Appendix: Equivalent isothermal time of a reflow peak for Cu6Sn5 scallops under molten Sn-58Bi

1. Model and conventions

Scallops of mean radius R grow on a copper pad while the solder is molten. In the model,

dR³/dt = k(T) = k0 exp(−Q/(Rg T)) for T ≥ Ts, and dR³/dt = 0 for T < Ts. (A1)

Here T is the absolute temperature, Rg the gas constant and Q the molar activation energy. One temperature Ts serves for both melting and solidification. Time t is counted from the peak, and throughout the molten interval

T(t) = Tp − a t²/2, with a > 0. (A2)

The equivalent time of one reflow is the length of a hold at Tp that gives the same increase of R³.

The peak is at 175 °C. The other inputs are assumed model parameters: Ts corresponds to 140 °C, Q = 20 kJ/mol and a = 0.02 K/s². The numerical results therefore belong to this model.

2. Wrong attempt: the answer in this section is false

Expanding the reciprocal temperature about the peak to first order in Tp − T gives

1/T ≈ 1/Tp + a t²/(2Tp²). (A3)

The rate then becomes a Gaussian in time:

k(T) ≈ k(Tp) exp[−Q a t²/(2Rg Tp²)]. (A4)

Integration over all times gives the equivalent time

t_w = ∫ from −∞ to ∞ of exp[−Q a t²/(2Rg Tp²)] dt = Tp √(2π Rg/(Q a)). (A5, wrong)

For the stated inputs, t_w = 162 s. With a negligible initial radius, n identical reflows would give R = [n k(Tp) t_w]^(1/3).

3. The symptom

By (A2), the solder is molten for |t| ≤ τ, where

τ = √(2D/a), D = Tp − Ts. (A6)

The molten interval lasts 2τ = 118 s, which is shorter than t_w. Yet k(T) never exceeds k(Tp), because Q > 0 and T ≤ Tp. An equivalent time at Tp therefore cannot exceed the molten time. The wrong answer breaks this bound.

The limit Q → 0 shows the same fault. The rate becomes constant while the solder is molten, so the equivalent time must approach 2τ, but (A5) diverges.

4. The faulty line

The fault lies in the limits of integration in (A5). For |t| > τ the solder is solid and the rate in (A1) is zero, but the Gaussian still adds growth there. This spurious part makes up 36.0 % of t_w.

5. Mended derivation

The integral must stop at the ends of the molten interval:

t_m = ∫ from −τ to τ of exp[−Q a t²/(2Rg Tp²)] dt. (A7)

Set b = Q a/(2Rg Tp²). The integral equals √(π/b) erf(τ√b). Inserting b and τ gives

t_m = Tp √(2π Rg/(Q a)) erf(x), x = √(Q D/Rg)/Tp. (A8)

As Q → 0, (A8) approaches 2τ, as required. When x is large, erf(x) approaches 1 and the form of (A5) returns. The condition for using the full Gaussian is thus Q D ≫ Rg Tp², together with the expansion (A3).

The equivalent time of one reflow is plotted against Q for a peak at 175 °C, Ts corresponding to 140 °C and a = 0.02 K/s². Below Q = 37.5 kJ/mol the wrong result t_w exceeds the molten time 2τ, whereas t_m stays below 2τ over the whole range. Toward large Q the two curves merge.

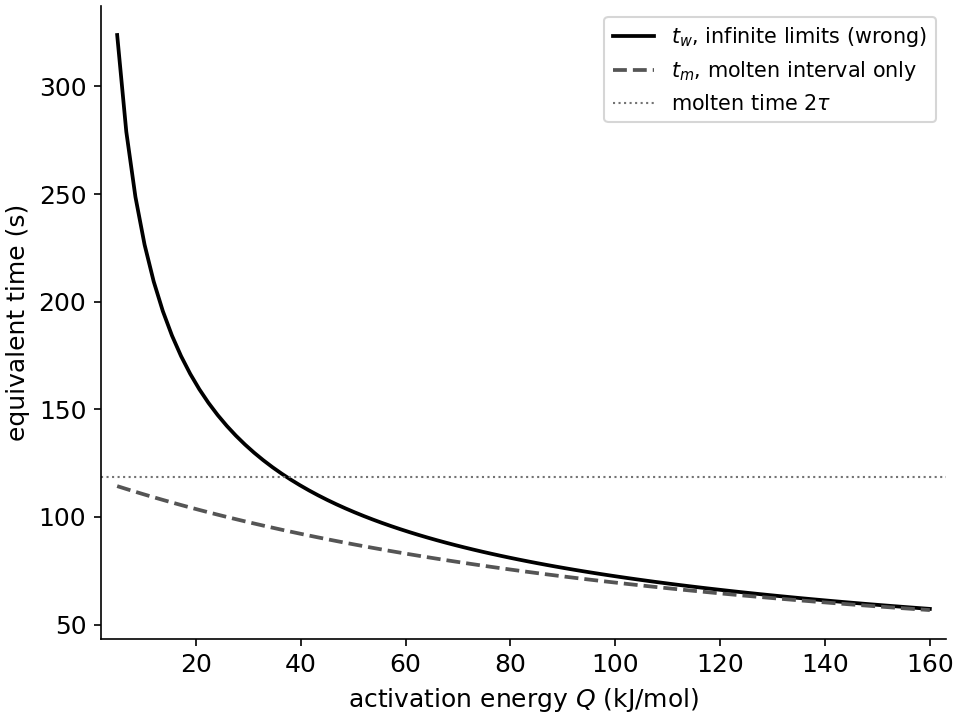

The curvature a cancels from x. At fixed Tp, Ts and Q, a slower peak lengthens t_w and t_m by the same factor and leaves their ratio unchanged.

Each identical reflow adds k(Tp) t_m to R³. Starting from R0, n reflows give

R³ = R0³ + n k(Tp) t_m. (A9)

If R0³ ≪ n k(Tp) t_m, then R ≈ [n k(Tp) t_m]^(1/3), so R is proportional to n^(1/3). The slip leaves this exponent intact and changes the prefactor.

6. Size of the error

For the stated inputs, x = 0.647 and t_m = 104 s. To separate the error of the limits from that of the expansion, the Arrhenius factor can be integrated without (A3):

t_A = ∫ from −τ to τ of exp[−(Q/Rg)(1/T(t) − 1/Tp)] dt. (A10)

Since 1/T − 1/Tp = (Tp − T)/(Tp T) and T ≤ Tp, the exponent in (A10) is at least as strong as that in (A7). Hence t_A < t_m. Numerical integration gives t_A = 103 s.

Equivalent times for one reflow:

Full Gaussian, wrong: 162 s
Gaussian over the molten interval: 104 s
Arrhenius factor over the molten interval: 103 s

Relative to t_A, the wrong time is too long by 57.1 %, whereas t_m is too long by 0.586 %. At equal k(Tp) and n, and with negligible R0, the wrong time makes the radius too large by 16.3 %, because R varies as the cube root of the equivalent time.

Within the expansion (A3), the relative excess caused by the infinite limits is 1/erf(x) − 1. It falls as Q rises. For the same Tp and Ts, it reaches 0.01 at Q = 159 kJ/mol, which is above the assumed activation energy.